# Period of a hysteretic insulator–metal oscillator: notes in the margin

**The result.** A supply $V_s$ feeds a node through a load $R_L$. From the node to ground lie a capacitance $C$ and, in parallel, a two-terminal element with an insulating state $R_i$ and a metallic state $R_m<R_i$. The element turns metallic when the node voltage $V$ rises to $V_h$, and insulating when $V$ falls to $V_l<V_h$. With

$$V_j=\frac{V_sR_j}{R_j+R_L},\qquad t_j=\frac{C R_LR_j}{R_L+R_j},\qquad j=i,m,$$

the period is

$$T=t_i\ln\frac{V_i-V_l}{V_i-V_h}+t_m\ln\frac{V_h-V_m}{V_l-V_m},\qquad V_i>V_h,\quad V_m<V_l .$$

**Premises.** Both resistances, both thresholds and $C$ are constant within a cycle, and switching takes no time.

**The question.** A model VO₂ element on c-plane sapphire has the assumed values $R_i$ = 1000 kΩ, $R_m$ = 10 kΩ, $V_h$ = 5 V and $V_l$ = 2 V. The circuit has $V_s$ = 10 V, $R_L$ = 100 kΩ and $C$ = 20 pF. One condition is changed at a time:

1. a grounded metal plane is added to the back of the sapphire;
2. the supply is raised to 11 V;
3. the supply, already set to 20 V, is raised to 21 V;
4. the load is raised to 120 kΩ;
5. the metallic resistance rises to 12 kΩ;
6. both thresholds are multiplied by 0.9.

Does the period grow or shrink, and by how much? Notes 1 to 5 supply the tools, and notes 6 to 11 answer.

## Notes on the formula

**1. At “$V_j$” and “$t_j$”: why a divider in one and a parallel resistance in the other?** Current balance at the node reads

$$C\frac{dV}{dt}=\frac{V_s-V}{R_L}-\frac{V}{R_j}=\frac{V_s}{R_L}-V\left(\frac1{R_L}+\frac1{R_j}\right).$$

The coefficient of $V$ is the sum of two conductances, which gives the parallel resistance in $t_j$. Setting the right side to zero gives the divider voltage $V_j$. Hence $dV/dt=-(V-V_j)/t_j$. With the divider ratio $g_j=R_j/(R_j+R_L)$, both quantities take a short form:

$$V_j=g_jV_s,\qquad t_j=g_jR_LC .$$

**2. At the logarithms: which voltage goes on top?** A leg that starts at $V_0$ follows $V-V_j=(V_0-V_j)e^{-t/t_j}$, so it reaches $V_1$ after $t_j\ln[(V_0-V_j)/(V_1-V_j)]$. The starting distance from the target stands on top. The insulating leg runs from $V_l$ up to $V_h$, and the metallic leg from $V_h$ down to $V_l$. The currents are finite, so the capacitor voltage does not jump when the element switches, and each leg starts where the previous one ended. After both legs the voltage and the state are those of the start, so the cycle repeats.

For the starting circuit the insulating leg lasts 1.00 µs and the metallic leg 0.240 µs, together $T$ = 1.240 µs.

**3. At “$V_i>V_h$, $V_m<V_l$”: what do the conditions demand of the circuit?** If $V_i\le V_h$, a node that starts below $V_i$ approaches $V_i$ without reaching $V_h$ in finite time, and the element stays insulating. If $V_m\ge V_l$, a node that starts above $V_m$ approaches $V_m$ and the element stays metallic. Written for the supply, the two conditions are

$$V_h\left(1+\frac{R_L}{R_i}\right)<V_s<V_l\left(1+\frac{R_L}{R_m}\right).$$

Here the window runs from 5.50 V to 22 V. It is open if the left side is smaller than the right side. For $V_l/R_m>V_h/R_i$, which holds here, this means

$$R_L>\frac{V_h-V_l}{V_l/R_m-V_h/R_i},$$

a least load of 15.4 kΩ in the model.

**4. A form that shows the signs.** Let $I_i$ be the net current that charges the capacitor in the insulating leg, and $I_m$ the net current that discharges it in the metallic leg:

$$I_i(V)=\frac{V_s-V}{R_L}-\frac V{R_i},\qquad I_m(V)=\frac V{R_m}-\frac{V_s-V}{R_L}.$$

Then

$$T=C\int_{V_l}^{V_h}\left(\frac1{I_i}+\frac1{I_m}\right)dV .$$

The load current enters with opposite signs. More load current shortens the insulating leg and lengthens the metallic one.

The same form bounds the size of an effect. If a change turns $I_j$ into $I_j'$ at fixed thresholds and fixed $C$, the integrand of that leg is multiplied by $I_j/I_j'$. This is a ratio of two linear functions of $V$ whose denominator has no zero between the thresholds, so it is monotonic or constant there. The duration of the leg is therefore multiplied by a factor between the values of $I_j/I_j'$ at $V_l$ and at $V_h$. Four currents suffice for the starting circuit:

| | at $V_l$ | at $V_h$ |
|---|---|---|
| $I_i$ (µA) | 78 | 45 |
| $I_m$ (µA) | 120 | 450 |

**5. Does a higher supply shorten the period?** The two legs disagree, so the derivative has to decide. With $V_j=g_jV_s$,

$$\frac{dT}{dV_s}=R_LC\,(V_h-V_l)\left[\frac{g_m^2}{(V_h-V_m)(V_l-V_m)}-\frac{g_i^2}{(V_i-V_l)(V_i-V_h)}\right].$$

All factors in the denominators are positive inside the window. Over the common denominator the numerator of the bracket is

$$g_m^2(V_i-V_l)(V_i-V_h)-g_i^2(V_h-V_m)(V_l-V_m).$$

The terms in $V_s^2$ cancel, and what remains is

$$(g_i-g_m)\left[g_ig_mV_s(V_h+V_l)-V_hV_l(g_i+g_m)\right].$$

Since $R_i>R_m$ gives $g_i>g_m$, the derivative has the sign of $V_s-V_s^*$, where

$$V_s^*=\frac{V_hV_l}{V_h+V_l}\left(\frac1{g_i}+\frac1{g_m}\right)=\frac{V_hV_l}{V_h+V_l}\left(2+\frac{R_L}{R_i}+\frac{R_L}{R_m}\right).$$

At each edge of the window one logarithm diverges, so $T$ falls near the lower edge and rises near the upper one. Hence $V_s^*$ lies inside the window and marks the shortest period. In the model $V_s^*$ = 17.3 V, with a period of 0.827 µs.

The insulating leg shortens as the supply rises, whereas the metallic leg lengthens, and their sum $T$ is least at the marked $V_s^*$. Both legs and the period are plotted against $V_s$, with $R_L$ = 100 kΩ, $C$ = 20 pF, $R_i$ = 1000 kΩ, $R_m$ = 10 kΩ, $V_h$ = 5 V and $V_l$ = 2 V held fixed.

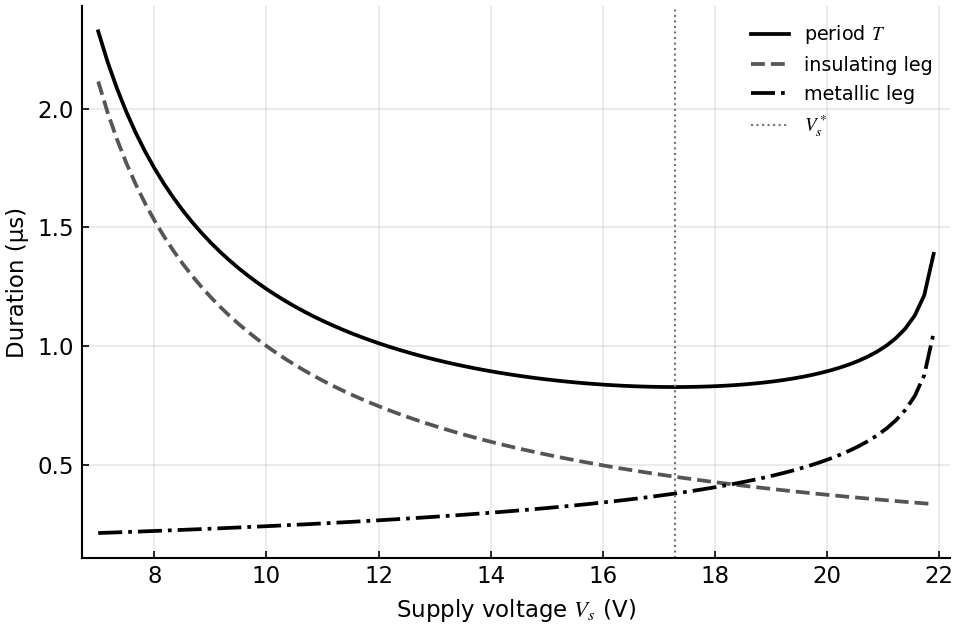

## Notes on the six changes

**6. A ground plane behind the sapphire.**

*Reasoning.* The plane adds capacitance between the node pad and ground. Both $t_i$ and $t_m$ are proportional to $C$, while $C$ is absent from the logarithms. The period grows by the same fraction as the capacitance.

*Calculation.* The node pad is a square of side 2 mm on sapphire 0.2 mm thick, with the c axis normal to the plate. The field under the pad is taken as uniform, the static dielectric constant is used, and the other contributions to $C$ are left unchanged. With the compiled value $\varepsilon_\parallel$ = 11.614 (Stokey 2021), $\Delta C=\varepsilon_\parallel\varepsilon_0A/d$ = 2.06 pF. The period rises to 1.368 µs, by 10.3 %.

**7. Supply from 10 V to 11 V.**

*Reasoning.* Both values lie below $V_s^*$, so the period shrinks. For the size, the load current gains $\Delta V_s/R_L$ = 10 µA at every $V$. The table of currents then gives a factor between 0.818 and 0.886 for the insulating leg, and between 1.02 and 1.09 for the metallic leg. The new period must lie between 1.06 µs and 1.15 µs.

*Calculation.* The formula gives 1.107 µs, a change of −10.8 %.

**8. Supply from 20 V to 21 V.**

*Reasoning.* Both values lie above $V_s^*$, so the period grows. The metallic leg now has a weak point: at $V_l$ its net current drops from 20 µA to 10 µA. The bounds of note 4 are 0.884 µs and 1.39 µs. They enclose the old period of 0.8932 µs, so they do not settle the sign. The position relative to $V_s^*$ does.

*Calculation.* The new period is 0.9921 µs, a change of 11.1 %. The same kind of adjustment as in note 7 has the opposite effect.

**9. Load from 100 kΩ to 120 kΩ.**

*Reasoning.* The load current falls by the factor $R_L/R_L'$, while the current through the insulating element at a given $V$ stays the same. The difference $I_i$ thus falls by more than that factor, and the insulating leg grows by more than 20 %. The metallic leg shrinks, because less load current opposes the discharge. The bounds for the sum are 1.42 µs and 1.46 µs. Both exceed the old period, so the period grows.

*Calculation.* The formula gives 1.444 µs, a change of 16.4 %. Reading $T$ as proportional to $R_L$ would overstate the change, since the metallic leg moves the other way.

**10. Metallic resistance from 10 kΩ to 12 kΩ.**

*Reasoning.* $R_m$ is absent from $I_i$, so the insulating leg keeps its duration. The discharge current $I_m$ falls at every $V$, and the period grows. The metallic leg is multiplied by a factor between 1.23 and 1.38, which puts the period between 1.30 µs and 1.33 µs.

*Calculation.* The formula gives 1.309 µs, a change of 5.54 %. The oscillation ends when $V_m$ reaches $V_l$, at $R_m=R_LV_l/(V_s-V_l)$ = 25 kΩ.

**11. Both thresholds multiplied by 0.9.**

*Reasoning.* The voltages enter $T$ through ratios, so a common factor on $V_s$, $V_h$ and $V_l$ cancels. Lowering both thresholds by a factor $s$ at fixed supply therefore has the same effect on $T$ as raising the supply to $V_s/s$ = 11.1 V at fixed thresholds. That value lies above the 11 V of note 7 and below $V_s^*$, so the period shrinks, and by more than in note 7.

*Calculation.* The formula with the new thresholds gives 1.094 µs, a change of −11.8 %.

## The answers together

Positive percentages mean a longer period. The third row is compared with the period at 20 V, the others with the starting circuit.

| Change | Sign settled by | New period (µs) | Change (%) |
|---|---|---|---|
| 1. ground plane | $T\propto C$ | 1.368 | 10.3 |
| 2. supply raised below $V_s^*$ | $V_s<V_s^*$ | 1.107 | −10.8 |
| 3. supply raised above $V_s^*$ | $V_s>V_s^*$ | 0.9921 | 11.1 |
| 4. load raised | bounds on both legs | 1.444 | 16.4 |
| 5. $R_m$ raised | smaller $I_m$ | 1.309 | 5.54 |
| 6. both thresholds lowered | scaling and $V_s^*$ | 1.094 | −11.8 |

These periods belong to the model with its assumed resistances and thresholds.